Question: Can two redox potentials tell whether homolysis or heterolysis of triphenylsulfonium lies lower?

I am modelling the photoacid generator cation Ph₃S⁺ (Ph = phenyl) in acetonitrile at T = 298 K. A C–S bond can break in two ways:

Homolysis: Ph₃S⁺ → Ph₂S•⁺ + Ph•
Heterolysis: Ph₃S⁺ → Ph₂S + Ph⁺

My data are assumed model parameters. The two standard reduction potentials refer to the same solvent and reference electrode:

E₁ = E°(Ph⁺/Ph•) = 1.8 V
E₂ = E°(Ph₂S•⁺/Ph₂S) = 1.5 V
ΔG°(hom) = 250 kJ/mol

(a) Which dissociation limit lies lower, and by how much?
(b) What is ΔG°(het)?
(c) Suppose a light pulse creates equal amounts of Ph₂S•⁺ and Ph•, which then equilibrate by electron transfer, with no other reaction. What fraction of the phenyl fragments ends up as Ph⁺?

Answer

The two limits differ by the transfer of one electron, so the two potentials fix their separation.

Take the fragments to be fully separated, solvated and in their electronic ground states. The solution is ideal and dilute, with standard concentration 1 mol/L, and the counterion is a spectator. Write μ° for a standard chemical potential.

(a) The gap

The standard Gibbs energies of the two cleavages are

ΔG°(hom) = μ°(Ph₂S•⁺) + μ°(Ph•) − μ°(Ph₃S⁺),
ΔG°(het) = μ°(Ph₂S) + μ°(Ph⁺) − μ°(Ph₃S⁺).

Define Δ = ΔG°(het) − ΔG°(hom). The parent cation cancels:

Δ = [μ°(Ph⁺) − μ°(Ph•)] − [μ°(Ph₂S•⁺) − μ°(Ph₂S)].  (1)

A one-electron reduction Ox + e⁻ → Red, coupled to the reference electrode, has the standard Gibbs energy −FE°, where F is the Faraday constant. Let μₑ be the Gibbs energy per mole of electrons supplied by the reference half-reaction. Then

−FE° = μ°(Red) − μ°(Ox) − μₑ,

which rearranges to

μ°(Ox) − μ°(Red) = FE° − μₑ.  (2)

Each bracket in (1) has the form (2). The common μₑ cancels, so the choice of reference electrode drops out:

Δ = F(E₁ − E₂) = F[E°(Ph⁺/Ph•) − E°(Ph₂S•⁺/Ph₂S)].  (3)

Homolysis lies lower if E₁ > E₂, that is, if Ph⁺ is the stronger oxidant. Heterolysis lies lower if E₁ < E₂. With your values,

Δ = 96485 C/mol × 0.30 V = 28.9 kJ/mol,

using 1 C·V = 1 J. In this model the homolytic limit is therefore the lower one, by 0.30 eV per fragment pair.

(b) The heterolysis energy

From the definition of Δ,

ΔG°(het) = 250 kJ/mol + 28.9 kJ/mol = 279 kJ/mol.

(c) The equilibrium fraction

Subtracting homolysis from heterolysis gives the electron transfer

Ph₂S•⁺ + Ph• ⇌ Ph₂S + Ph⁺,

whose standard Gibbs energy is Δ. With the gas constant R, RT = 2.478 kJ/mol and Δ/RT = 11.68, so the equilibrium constant is

K = exp(−Δ/RT) = 8.4 × 10⁻⁶.

Let each radical start at concentration c₀, and let a fraction f react. Then [Ph⁺] = [Ph₂S] = fc₀ and [Ph•] = [Ph₂S•⁺] = (1 − f)c₀. In the law of mass action c₀ cancels:

K = f²/(1 − f)².

Taking the positive square root and solving for f gives

f = 1/[1 + exp(Δ/2RT)] = 0.0029.

At this equilibrium 0.29 % of the model's phenyl fragments are cations, and the rest remain radicals.

The cation fraction f and the radical fraction 1 − f cross at one half where E₁ = E₂, as the plot against E₁ shows for fixed E₂ = 1.5 V and T = 298 K. Well away from the crossing, the smaller fraction falls tenfold for every further 0.12 V between the potentials. Your E₁ = 1.8 V lies 0.30 V above the crossing, on the side where radicals dominate.

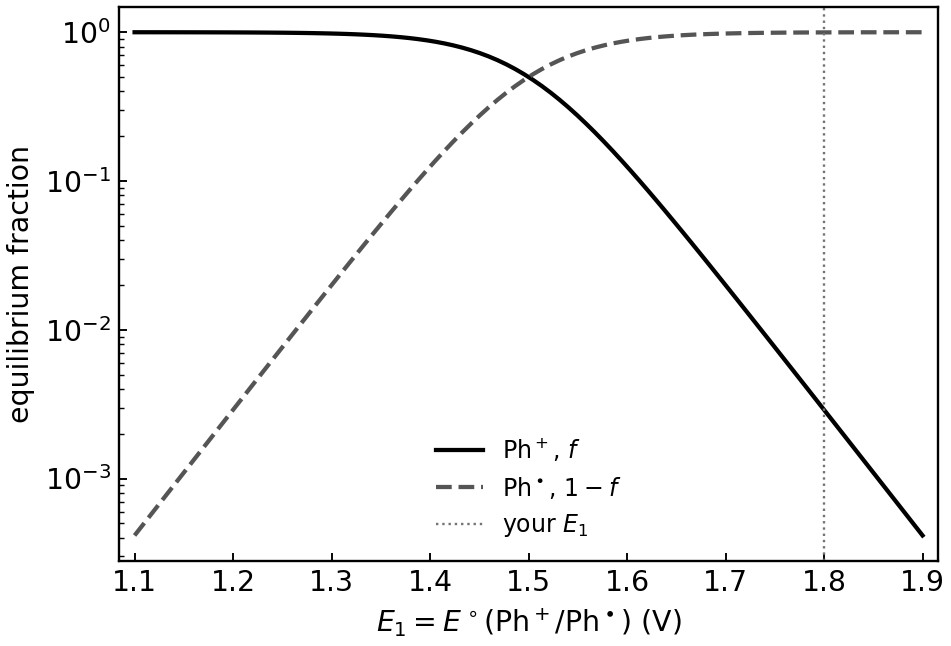

